\section{Line Resistance After Erosion and Parabolic Dishing}

Polishing lowers the resistance-carrying section of a damascene line in two ways. Erosion lowers the dielectric beside the line, and the edges of the metal go down with it. Dishing lowers the metal further between its edges. This section derives the resistance of the polished line, relative to that of the original rectangular line, from the shape of the section and Ohm's law.

\subsection{Geometry, conventions and premises}

Let $x$ run across the line, $y$ upward from the trench floor and $z$ along the line. The trench has vertical side walls at $x=\pm w/2$ and a flat floor at $y=0$. The line has length $L$. Three lengths describe the vertical geometry.

\begin{itemize}
\item The original height $H$ is the thickness of the metal when its flat top is level with the original dielectric surface, at $y=H$.
\item The erosion $E$ is the vertical distance by which the dielectric surface beside the line has been lowered. After polishing this surface lies at $y=H-E$.
\item The dish depth $d$ is the vertical distance from the edges of the polished metal down to the lowest point of its top surface, at the centre of the line.
\end{itemize}

The dish depth is thus counted from the edges of the metal and not from the original surface. The centre of the line lies at a depth $E+d$ below the original surface.

The derivation uses the following premises.

\begin{enumerate}
\item The metal fills the whole trench section, and its edges after polishing are level with the eroded dielectric.
\item The top of the polished metal is a parabola in $x$, symmetric about $x=0$.
\item The section is the same at every $z$.
\item The metal is isotropic and obeys Ohm's law with a resistivity $\rho$ that is the same at every point, and the same before and after polishing.
\item The floor, the side walls and the top surface carry no current out of the metal. The two end faces are equipotentials.
\item The losses satisfy
\begin{equation}
0\le E<H,\qquad 0\le d<H-E .
\label{eq:range}
\end{equation}
\end{enumerate}

The second condition in \eqref{eq:range} states that metal of positive thickness remains at the centre of the line. The case in which the parabola cuts the trench floor is treated separately below.

\subsection{Resistance of a line of uniform section}

Let $\phi$ be the electric potential, with $\phi=V$ on the end face $z=0$ and $\phi=0$ on the end face $z=L$. Ohm's law gives the current density
\begin{equation}
\mathbf{J}=-\frac{1}{\rho}\,\nabla\phi .
\label{eq:ohm}
\end{equation}
In the steady state charge conservation requires $\nabla\cdot\mathbf{J}=0$. Since $\rho$ is constant, the potential obeys Laplace's equation,
\begin{equation}
\nabla^2\phi=0 .
\end{equation}
On the floor, the side walls and the top surface, the normal current vanishes. With $\mathbf{n}$ the outward unit normal, this means $\mathbf{n}\cdot\nabla\phi=0$ there.

The linear potential
\begin{equation}
\phi(z)=V\left(1-\frac{z}{L}\right)
\label{eq:phi}
\end{equation}
satisfies all these conditions. Its second derivatives vanish, so Laplace's equation holds. It takes the prescribed values on the end faces. Its gradient points along $z$, while $\mathbf{n}$ on the lateral surfaces has no $z$ component because the section does not change with $z$. The normal derivative is therefore zero on the curved top as well as on the flat faces.

No other solution of finite dissipated power exists. Let $\psi$ be the difference between two such solutions. Then $\nabla^2\psi=0$ in the metal, $\psi=0$ on the end faces and $\mathbf{n}\cdot\nabla\psi=0$ on the lateral surfaces. The divergence theorem applied to $\psi\nabla\psi$ gives
\begin{equation}
\int |\nabla\psi|^2\,dV_{\mathrm{m}}
=\oint \psi\,\mathbf{n}\cdot\nabla\psi\,dS
-\int\psi\,\nabla^2\psi\,dV_{\mathrm{m}}=0 ,
\end{equation}
where $dV_{\mathrm{m}}$ is a volume element of the metal. The surface integral vanishes because one of its two factors is zero on each face. Hence $\nabla\psi=0$, and $\psi$ is constant. Since it vanishes on the end faces, it vanishes throughout the metal.

From \eqref{eq:ohm} and \eqref{eq:phi}, the current density along $z$ is $V/(\rho L)$ at every point of the section. If the section has area $A$, the total current is
\begin{equation}
I=\frac{V A}{\rho L},
\end{equation}
and the resistance is
\begin{equation}
R=\frac{V}{I}=\frac{\rho L}{A}.
\label{eq:RA}
\end{equation}
The shape of the section enters through its area alone. The remaining task is to find the area under the dished surface.

\subsection{Equation of the polished surface}

A parabola symmetric about $x=0$ has the form
\begin{equation}
y_{\mathrm{top}}(x)=y_{\mathrm{c}}+\kappa x^2 .
\end{equation}
The edges lie at the level of the eroded dielectric, and the centre lies a distance $d$ lower:
\begin{equation}
y_{\mathrm{top}}\!\left(\pm\frac{w}{2}\right)=H-E,
\qquad
y_{\mathrm{top}}(0)=H-E-d .
\end{equation}
The second condition gives $y_{\mathrm{c}}=H-E-d$. Inserting this in the first condition gives $\kappa w^2/4=d$, so that $\kappa=4d/w^2$. The surface is therefore
\begin{equation}
y_{\mathrm{top}}(x)=H-E-d\left(1-\frac{4x^2}{w^2}\right).
\label{eq:profile}
\end{equation}
Because the trench floor is at $y=0$, this is also the local thickness of the metal. Its smallest value is $H-E-d$, which is positive by \eqref{eq:range}.

\subsection{Area and resistance ratio}

The area of the polished section is the integral of the local thickness over the width:
\begin{align}
A&=\int_{-w/2}^{w/2}\left[H-E-d+\frac{4d\,x^2}{w^2}\right]dx \nonumber\\
&=w(H-E-d)+\frac{4d}{w^2}\left[\frac{x^3}{3}\right]_{-w/2}^{w/2}.
\end{align}
The bracket in the last term equals $w^3/12$, since each limit contributes $w^3/24$. The last term is thus $wd/3$, and
\begin{equation}
A=w\left(H-E-d+\frac{d}{3}\right)
=w\left(H-E-\frac{2d}{3}\right).
\label{eq:area}
\end{equation}
The factor $2/3$ is the ratio of the mean depth of the parabolic dish to its central depth.

The original section is a rectangle of area $wH$. By \eqref{eq:RA}, the original and final resistances are
\begin{equation}
R_0=\frac{\rho L}{wH},
\qquad
R_{\mathrm{line}}=\frac{\rho L}{w\left(H-E-2d/3\right)} .
\end{equation}
The factors $\rho$, $L$ and $w$ cancel in the quotient:
\begin{equation}
\boxed{\;
\frac{R_{\mathrm{line}}}{R_0}
=\frac{H}{H-E-\dfrac{2d}{3}}
\;}
\label{eq:main}
\end{equation}

Under \eqref{eq:range} the denominator is positive, because $H-E-2d/3\ge H-E-d>0$. For $E=d=0$ the ratio is 1. For $d=0$ it becomes $H/(H-E)$, the ratio for a rectangle of reduced height.

The width does not appear in \eqref{eq:main} when $E$ and $d$ are given. If polishing produces different values of $E$ or $d$ in lines of different width, the resistance ratio depends on width through those values.

\subsection{Relative increase and the two contributions}

It is convenient to define the mean height loss
\begin{equation}
s=E+\frac{2d}{3}.
\label{eq:s}
\end{equation}
The relative increase in resistance is then
\begin{equation}
\frac{\Delta R}{R_0}
=\frac{R_{\mathrm{line}}-R_0}{R_0}
=\frac{H}{H-s}-1
=\frac{s}{H-s}.
\label{eq:increase}
\end{equation}
The height losses add in \eqref{eq:s}, but the resistance increases caused by them do not. To see this, write the ratio as a product,
\begin{equation}
\frac{R_{\mathrm{line}}}{R_0}
=\frac{H}{H-E}\;\frac{H-E}{H-E-2d/3}.
\label{eq:product}
\end{equation}
The first factor is the effect of erosion on the original line. The second is the effect of dishing on a line that has already been eroded. With
\begin{equation}
a=\frac{E}{H-E},
\qquad
b=\frac{2d/3}{H-E-2d/3},
\end{equation}
the two factors are $1+a$ and $1+b$, so the total relative increase is
\begin{equation}
\frac{\Delta R}{R_0}=(1+a)(1+b)-1=a+b+ab .
\end{equation}
When both losses are positive, the product $ab$ is positive and the total exceeds $a+b$.

The sensitivity to each loss follows by differentiation of \eqref{eq:main}:
\begin{equation}
\frac{\partial}{\partial E}\frac{R_{\mathrm{line}}}{R_0}
=\frac{H}{(H-s)^2},
\qquad
\frac{\partial}{\partial d}\frac{R_{\mathrm{line}}}{R_0}
=\frac{2}{3}\,\frac{H}{(H-s)^2}.
\end{equation}
A small addition to the central dish depth therefore raises the resistance by two thirds of the amount produced by an equal addition to the erosion. The reason is geometric: erosion lowers the whole top surface by its full value, whereas the dish lowers it by two thirds of its central depth on average.

\subsection{Effect of a small original height}

Consider two lines of original heights $H_1<H_2$ with the same mean loss $s$, where $0<s<H_1$. By \eqref{eq:increase}, their relative increases have the quotient
\begin{equation}
\frac{s/(H_1-s)}{s/(H_2-s)}=\frac{H_2-s}{H_1-s}.
\label{eq:heights}
\end{equation}
This quotient is larger than $H_2/H_1$. Indeed,
\begin{equation}
\frac{H_2-s}{H_1-s}-\frac{H_2}{H_1}
=\frac{s\,(H_2-H_1)}{H_1(H_1-s)}>0 .
\end{equation}
At fixed loss, halving the original height thus more than doubles the relative increase.

The first-order estimate of the increase is $s/H$. Its difference from the full expression is
\begin{equation}
\frac{s}{H-s}-\frac{s}{H}=\frac{s^2}{H(H-s)} .
\label{eq:remainder}
\end{equation}
The estimate is too low for every positive loss in the range considered. Relative to the full increase, the difference is $s/H$. At fixed loss this relative error grows as the original height falls.

\subsection{A limit on the dish depth}

Suppose that the relative increase may not exceed a prescribed value $p>0$. From \eqref{eq:increase}, the condition is
\begin{equation}
\frac{s}{H-s}\le p .
\end{equation}
Multiplication by the positive quantity $H-s$ gives $s\le p(H-s)$, and therefore
\begin{equation}
s\le\frac{pH}{1+p}.
\end{equation}
With \eqref{eq:s}, the dish depth must satisfy
\begin{equation}
d\le d_{\max}=\frac{3}{2}\left(\frac{pH}{1+p}-E\right).
\label{eq:dmax}
\end{equation}
A non-negative dish depth can meet this condition if $E\le pH/(1+p)$. If the erosion is larger, it exceeds the permitted loss by itself.

The limit must also be compatible with \eqref{eq:range}. The inequality $d_{\max}<H-E$ is equivalent to
\begin{equation}
\frac{3}{2}\,\frac{pH}{1+p}<H+\frac{E}{2}.
\end{equation}
For $p<2$ one has $p/(1+p)<2/3$, so the left side is smaller than $H$ and the inequality holds. For such $p$, every dish depth allowed by \eqref{eq:dmax} leaves metal at the centre of the line.

\subsection{Losses that vary along the line}

A line that crosses regions of different pattern density can be modelled as a chain of uniform segments. Let segment $i$ occupy a fraction $f_i>0$ of the length, with $\sum_i f_i=1$, and let its mean loss be $s_i<H$. The width, original height and resistivity are common to all segments. Each segment satisfies the premises above, and neighbouring segments are joined by plates of zero resistance, which make their end faces equipotentials.

The resistances add in series. With the mean remaining thickness $t_i=H-s_i$, the ratio for the whole line is
\begin{equation}
\frac{R_{\mathrm{line}}}{R_0}
=\frac{wH}{\rho L}\sum_i\frac{\rho f_iL}{w t_i}
=H\sum_i\frac{f_i}{t_i}.
\label{eq:chain}
\end{equation}
The Cauchy--Schwarz inequality, applied to the numbers $\sqrt{f_i t_i}$ and $\sqrt{f_i/t_i}$, gives
\begin{equation}
1=\left(\sum_i f_i\right)^2
\le
\left(\sum_i f_i t_i\right)\left(\sum_i\frac{f_i}{t_i}\right).
\end{equation}
Let $\bar{s}=\sum_i f_i s_i$ be the loss averaged over the length. Since $\sum_i f_i t_i=H-\bar{s}$, it follows that
\begin{equation}
\frac{R_{\mathrm{line}}}{R_0}\ge\frac{H}{H-\bar{s}} .
\end{equation}
Equality holds when all $t_i$ are equal. Inserting the average loss in the formula for a uniform line therefore gives a lower bound for the chain.

For two segments of equal length with remaining thicknesses $t+\delta$ and $t-\delta$, where $0\le\delta<t$, equation \eqref{eq:chain} becomes
\begin{equation}
\frac{R_{\mathrm{line}}}{R_0}
=\frac{H}{2}\left(\frac{1}{t+\delta}+\frac{1}{t-\delta}\right)
=\frac{Ht}{t^2-\delta^2}.
\end{equation}
The variation raises the resistance by the factor $t^2/(t^2-\delta^2)$ above that of a uniform line with thickness $t$.

\subsection{A parabola that cuts the trench floor}

Let $h=H-E$ be the height of the edges. If $d>h$, the vertex of the parabola lies below the trench floor. The quantity $d$ then describes the continued parabola, while the metal has zero thickness around the centre. In terms of $u=2|x|/w$, the surface reaches the floor where $h-d(1-u^2)=0$, at
\begin{equation}
u=q=\sqrt{1-\frac{h}{d}} .
\end{equation}
Metal remains for $q<u\le1$, as two strips along the side walls. Its local thickness is $h-d+du^2=d(u^2-q^2)$. Each half of the width contributes equally, so the total area is
\begin{align}
A&=w\int_q^1 d\,(u^2-q^2)\,du
=wd\left(\frac{1}{3}-q^2+\frac{2q^3}{3}\right)\nonumber\\
&=\frac{wd}{3}(1-q)^2(1+2q).
\end{align}
Both strips connect the same end faces, and the linear potential \eqref{eq:phi} applies in each. Equation \eqref{eq:RA} with their total area gives
\begin{equation}
\frac{R_{\mathrm{line}}}{R_0}
=\frac{3H}{d\,(1-q)^2(1+2q)},\qquad d>H-E .
\label{eq:cut}
\end{equation}
As $d$ approaches $h$ from above, $q$ tends to zero and the ratio tends to $3H/h$. Equation \eqref{eq:main} gives the same limit from below, so the two expressions join continuously.

Using \eqref{eq:area} for $d>h$ would include negative thickness between $u=0$ and $u=q$. The area would then be too small by
\begin{equation}
w\int_0^q d\,(q^2-u^2)\,du=\frac{2}{3}\,wdq^3 .
\end{equation}
This is why the condition $d<H-E$ has to be checked before \eqref{eq:main} is applied to a line of small height.

\subsection{Numerical illustration: a low cobalt line}

Consider a model cobalt line with original height $H=30$ nm and width $w=40$ nm. Polishing leaves an erosion $E=4$ nm and a central dish depth $d=6$ nm. The resistivity is assumed constant, as in the derivation. Its value cancels, so the ratio follows from the stated lengths.

The edges of the polished metal lie 26 nm above the trench floor. The thickness at the centre is 20 nm, which is positive, and \eqref{eq:main} applies. The mean height loss is
\begin{equation}
s=E+\frac{2d}{3}=8\ \mathrm{nm},
\end{equation}
and the mean remaining thickness is 22 nm. The area of the section falls from 1200 nm$^2$ to 880 nm$^2$. The resistance ratio is
\begin{equation}
\frac{R_{\mathrm{line}}}{R_0}
=\frac{30\ \mathrm{nm}}{22\ \mathrm{nm}}
=1.364,
\end{equation}
an increase of 36.4 \%. In the product \eqref{eq:product}, erosion contributes the factor 1.154 and dishing the factor 1.182. The first-order estimate $s/H$ would give an increase of 26.7 \%.

For a line of original height 60 nm with the same erosion and dish depth, the increase is 15.4 \%. The increase in the lower line is larger by a factor of 2.36, in accordance with \eqref{eq:heights}.

The gap between the full relative increase and its first-order estimate $s/H$ widens as the original height falls. Both are plotted against $H$ for a fixed erosion of 4 nm and a fixed central dish depth of 6 nm, and vertical lines mark the two original heights compared here.

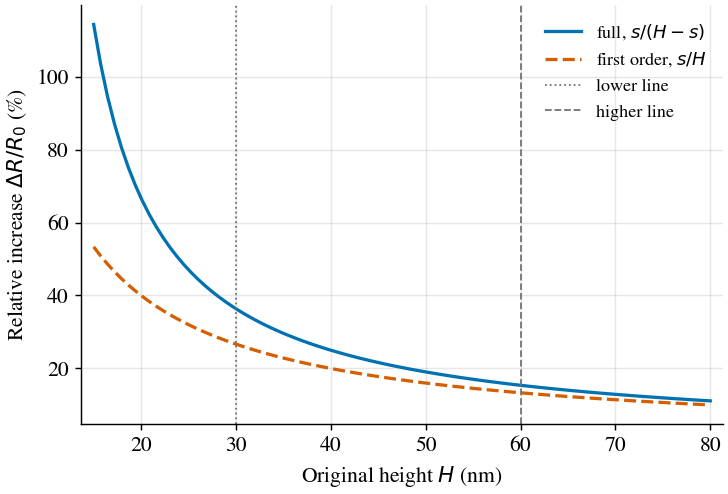

If the increase in the lower line may not exceed 20 \% and the erosion stays the same, \eqref{eq:dmax} limits the central dish depth to 1.50 nm. The stated dish exceeds this limit by 4.50 nm.